Question

I am thinning away the InP substrate beneath an InGaAsP layer 3 µm thick. With film thickness hf, substrate thickness hs and mismatch strain e, Stoney's formula gives the curvature

κSt = 6 e hf / hs²,

which grows without bound as hs goes to zero. Yet a uniform film with no substrate under it has nothing to bend it. If the two materials are given the same elastic constants, what does the curvature do in between, and how large does it get?

Answer

In linear elasticity the curvature passes through a finite maximum and then returns to zero. With the total thickness H = hf + hs, it is

κ = 6 e hf hs / H³.   (1)

At fixed hf and e, its magnitude is largest at

hs = hf/2, where |κ|max = 8|e| / (9 hf).   (2)

The first derivation below balances forces and moments between two plates. The second applies virtual work to the whole three-dimensional body and takes nothing from the first.

Premises and conventions

Film and substrate are bonded layers of uniform thickness, with edges perpendicular to the layers. Both are isotropic and linearly elastic, with the same Young's modulus E and Poisson ratio ν. The biaxial modulus is M = E/(1 − ν). No external force acts, so the piece is free of any carrier and its weight is left out. Strains are taken to be linear in the displacement gradients.

The z axis points from the substrate to the film, and w is the deflection along z. Curvature is the second derivative of w along the plane, so κ > 0 means that the film side is concave.

Strains are measured from the unstressed substrate. The mismatch e is the in-plane strain that the film must be given to fit that substrate, so e > 0 puts a film on a thick substrate in tension. The stress-free in-plane strain is therefore

ε₀ = −e in the film, ε₀ = 0 in the substrate.

The mismatch is nonzero, uniform and the same in every in-plane direction. Thinning changes hs and leaves hf and e as they are.

Route 1: force balance, moment balance and a matching condition

Treat each layer as a plate in plane stress. Let both bend into a spherical shape of the same curvature κ, with normals staying straight. The in-plane strain ε then falls with height at the rate κ, and the in-plane stress is σ = M(ε − ε₀).

The net force across any vertical section vanishes. If the film carries a force P per unit length, the substrate carries −P. With ζ the height above each layer's own mid-plane, the stresses are

film: σ = P/hf − Mκζ,
substrate: σ = −P/hs − Mκζ.   (3)

A layer of thickness h has the moment ∫σζ dζ = −Mκh³/12 about its own mid-plane. The two mid-planes are H/2 apart, so the pair of forces adds the moment PH/2. The net moment vanishes too:

PH/2 − Mκ(hf³ + hs³)/12 = 0,

P = Mκ(hf³ + hs³)/(6H).   (4)

Bonding requires the same total strain ε = σ/M + ε₀ on both sides of the interface. The interface lies at ζ = −hf/2 in the film and at ζ = +hs/2 in the substrate, so

−e + P/(M hf) + κhf/2 = −P/(M hs) − κhs/2.

Collecting terms gives

e = PH/(M hf hs) + κH/2.   (5)

Insert (4) and use H³ = hf³ + hs³ + 3 hf hs H:

e = κ(hf³ + hs³ + 3 hf hs H)/(6 hf hs) = κH³/(6 hf hs).

This is (1). Differentiating it at fixed hf and e gives

dκ/dhs = 6 e hf (hf − 2hs)/H⁴.   (6)

Thus |κ| increases with hs below hf/2 and decreases with hs above it. At hs = hf/2 the total thickness is 3hf/2, and

|κ|max = 3|e| hf² / (27 hf³/8) = 8|e|/(9 hf),

which is (2).

The stress field explains the position of the maximum. At the back face of the substrate, ζ = −hs/2, equations (1), (3) and (4) give

σb = −P/hs + Mκhs/2 = M e hf (2hs − hf)/H².

Equation (6) can then be written as

dκ/dhs = −6σb/(M H²).

For e > 0 the back face is in tension while hs > hf/2, and removing it raises the curvature. For hs < hf/2 the back face is in compression, and removing it lowers the curvature. At the maximum, the material being removed carries no stress.

Route 2: virtual work and reciprocity

Now take the bilayer as a three-dimensional body whose outline has any shape and encloses an area A. Measure z from the mid-plane of the whole stack, so that −H/2 ≤ z ≤ H/2. In this route σ, ε and ε₀ are tensors, and no form is assumed for the actual stress or strain.

Since no shape is assumed, the curvature needs a definition. Let s = (εxx + εyy)/2. Along a vertical line through the body, the least-squares straight line fitted to s(z) has the slope (12/H³) ∫ z s dz. Define K as minus this slope, averaged over the area:

K = −[12/(A H³)] ∫ z s dV.   (7)

When normals stay straight and perpendicular to the mid-plane, s equals its mid-plane value minus z(∂²w/∂x² + ∂²w/∂y²)/2. In that case K is the area average of the mean curvature, and for a spherical shape K = κ.

The actual stress has zero divergence, exerts no traction on the outer surface, and has continuous traction across the interface. Let v be any smooth displacement field and η its strain. The divergence theorem then gives the principle of virtual work in the form

∫ σ:η dV = 0,   (8)

where the colon means the sum over both indices.

Choose the following test field, with b a constant of dimension 1/length:

vx = b x z,
vy = b y z,
vz = −b(x² + y²)/2 − bνz²/(1 − ν).

Its shear strains vanish, and its normal strains are

ηxx = ηyy = b z, ηzz = −2νb z/(1 − ν).

Hooke's law assigns to this strain a stress τ with

τxx = τyy = M b z

and all other components zero. The same expression holds in both layers because they share their elastic constants.

The actual stress follows from the elastic strain ε − ε₀ by the same Hooke's law. The symmetry of the stiffness tensor gives the reciprocity relation

σ:η = τ:(ε − ε₀) = 2M b z (s − ε₀xx).

Any stress-free strain along z drops out, because τzz = 0. Substitution in (8) leaves

∫ z s dV = ∫ z ε₀xx dV.   (9)

The integrand on the right is −e z in the film and zero in the substrate. The film has the volume A hf, and its centre lies at z = H/2 − hf/2 = hs/2. The right side of (9) is therefore −e A hf hs/2, and (7) becomes

K = 6 e hf hs / H³.

This is (1) again, obtained without solving for the stress.

The maximum follows here from an inequality. Let f = hf/H be the film's share of the thickness, with 0 < f < 1. Then

K hf/e = 6f²(1 − f),

which is positive. Its distance from 8/9 factorises:

8/9 − 6f²(1 − f) = 6(f − 2/3)²(f + 1/3).

The right side is non-negative on this interval and vanishes at the single point f = 2/3. Hence |K| ≤ 8|e|/(9 hf), with equality at hf/H = 2/3, that is, at hs = hf/2. This is (2).

Where the divergence came from

Dividing (1) by Stoney's expression gives

κ/κSt = (hs/H)³.

Stoney's formula is thus the limit of (1) for hs ≫ hf, in which H is replaced by hs. That replacement creates the divergence. At hs = hf/2 it makes the curvature too large by a factor of 27. In the opposite limit, hs ≪ hf, equation (1) tends to 6 e hs/hf², and the film becomes flat as the last of the substrate is removed.

The curvature from (1) is plotted with Stoney's value against the substrate thickness on logarithmic axes, for hf = 3 µm and an assumed mismatch e = 0.001. The two curves run together on a thick substrate and separate as hs comes down toward hf. Stoney's value keeps rising, while (1) peaks at 296 m⁻¹ at hs = 1.5 µm and then falls toward zero.

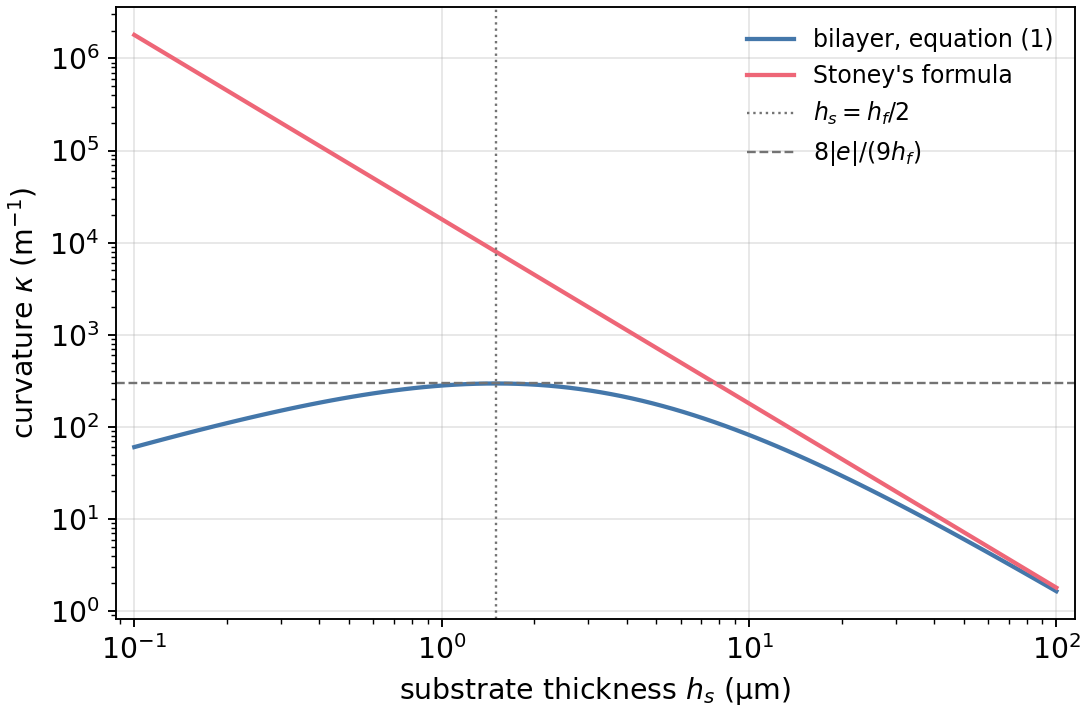

What each route assumes

Both routes use the common premises: linear elasticity with equal constants, an intact bond, a uniform mismatch that survives thinning, and no external load.

Route 1 adds plane stress, straight normals and one spherical curvature for the whole piece. It imposes the free edge through the net force and net moment. The stress (3) jumps by Me at the interface, so it cannot vanish point by point on an edge face. By Saint-Venant's principle, this route describes the interior of a piece much wider than H. In return for these premises it gives the stress at every depth.

Route 2 needs no plate hypothesis and no condition on the outline or the ratio of width to thickness. It takes the surface to be free of traction point by point, so the edge region is included. Its result is the single average K defined in (7). It does not determine the local stress or how the bending is shared between the x and y directions.

Both routes drop the part of the strain that is quadratic in the slope. For w = κr²/2, with r the distance from the centre, the dropped radial strain is (∂w/∂r)²/2 = κ²r²/2. The bending strain that is kept changes by |κ|H across the thickness. The ratio of the dropped term to the kept one is

(r/r₀)², with r₀ = √(2H/|κ|).

The premise of linear strain therefore requires the radius of the piece to be small compared with r₀. At the maximum,

r₀ = hf √(27/(8|e|)).

Numbers for a model of your stack

Take hf = 3 µm, assume equal isotropic elastic constants, and assume a mismatch e = 0.001. The values below belong to this model, and the modulus does not enter them.

hs = 100 µm: κ = 1.65 m⁻¹, κSt = 1.80 m⁻¹
hs = 10 µm: κ = 81.9 m⁻¹, κSt = 180 m⁻¹
hs = 3 µm: κ = 250 m⁻¹, κSt = 2000 m⁻¹
hs = 1.5 µm: κ = 296 m⁻¹, κSt = 8000 m⁻¹
hs = 0.5 µm: κ = 210 m⁻¹, κSt = 72000 m⁻¹

The maximum is 296 m⁻¹, a radius of curvature of 3.375 mm, and it is reached with 1.5 µm of substrate left. At that thickness r₀ = 174 µm.

For a wafer of assumed radius 25 mm, the ratio (r/r₀)² at the rim is 2.1 × 10⁴, so such a wafer lies outside the premise of linear strain at this thickness. For a released disc of assumed radius 30 µm, the ratio at the rim is 0.030, so the dropped term is small and (2) gives the largest curvature of the disc during thinning.